# Static response and dynamic mass

In Car–Parrinello molecular dynamics, the electronic variables are not optimized anew at each ionic position. They receive a fictitious mass $\mu$, chosen by the simulator, and move by classical equations alongside the ions. The smallest model of this scheme has one ion, with displacement $R$ and mass $M = 20\,000\,m_e$, and one dimensionless electronic coordinate $x$. Its parameters are round numbers and represent no particular material. We can ask two questions of it: how far does $x$ shift when the ion is held at a new position, and how fast does the ion vibrate when everything is free to move?

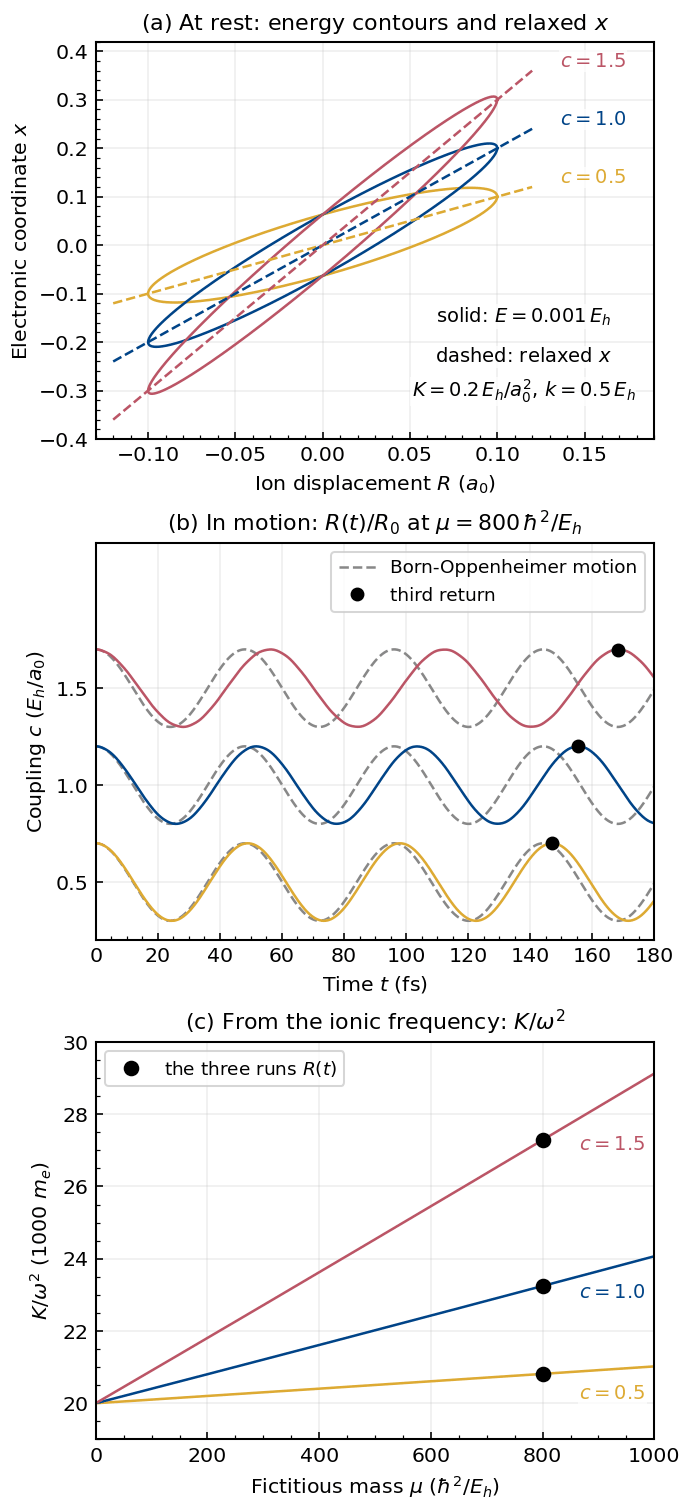

Panel (a) answers the first question without any motion. For each $R$, the dashed line gives the $x$ of lowest energy. Its slope is the static response $s$, defined by $x = sR$. A stronger coupling $c$ tilts the line more steeply.

The solid contours show what stays the same. All three belong to one energy, and all three reach equally far to the left and right. With $x$ relaxed, the energy is $\tfrac12 KR^2$, so equal reach means an equal force constant $K$. If the electrons relaxed instantly, the three ions would therefore vibrate identically. This ideal case, Born–Oppenheimer motion, is the grey dashed curve repeated in panel (b).

The coloured curves in (b) start at rest with $x$ relaxed, but with a finite $\mu$. They fall behind the grey ones, and since $K$ is shared, the differing delays must come from inertia. As the ion moves, $x$ follows it closely, with velocity $\dot x \approx s\dot R$. The kinetic energy is then

$$\tfrac12 M\dot R^2 + \tfrac12\mu\dot x^2 \approx \tfrac12\,(M+\mu s^2)\,\dot R^2 .$$

The ion vibrates as if it were heavier by $\mu s^2$. With $\omega$ its angular frequency,

$$\frac{K}{\omega^2} \approx M + \mu s^2 .$$

The static response has become part of a mass, and a clock can measure it.

Take the red run. Its third return, marked by the black dot, comes at about 168 fs; the third return of the grey curve comes at about 144 fs. At fixed $K$, the effective mass grows as the square of the period:

$$\frac{K}{\omega^2} \approx 20\,000\,m_e\left(\frac{168}{144}\right)^2 \approx 27\,200\,m_e .$$

The excess over $M$ is about $7200\,m_e$. Dividing by $\mu = 800\,\hbar^2/E_h$, which is $800\,m_ea_0^2$, gives $s^2 \approx 9.0\,a_0^{-2}$, or $|s| \approx 3.0\,a_0^{-1}$. Now return to panel (a), read the height of the red dashed line at the right-hand tip of its contour, and divide by the displacement there. One number comes from two return times, the other from a system that never moved.

Panel (c) extends the comparison to other fictitious masses. All lines start from the true ionic mass at $\mu=0$, and their initial slopes are $s^2$. Read the rise of the blue line across the full width of the panel, convert it to a slope, and take the square root: this should reproduce the tilt of the blue dashed line in (a). The square also explains the uneven fan. From yellow to red the coupling triples, and so does the static tilt, but the added mass grows about ninefold.

The agreement is very close, though not exact, at finite $\mu$. The moving electronic coordinate swings slightly farther than $sR$, which enlarges the added mass by the factor $1/(1-\mu\omega^2/k)$, where $k$ is the electronic stiffness. For the red line at the right edge of (c), this is an increase of a little over 1%.

One thing the clock cannot tell is which way the dashed line tilts. The response enters the ion's motion only through $s^2$, so the return times reveal its size but not its sign. Reverse the sign of $c$, and the dashed line in (a) would slope downward while every curve in (b) and (c) stayed where it is.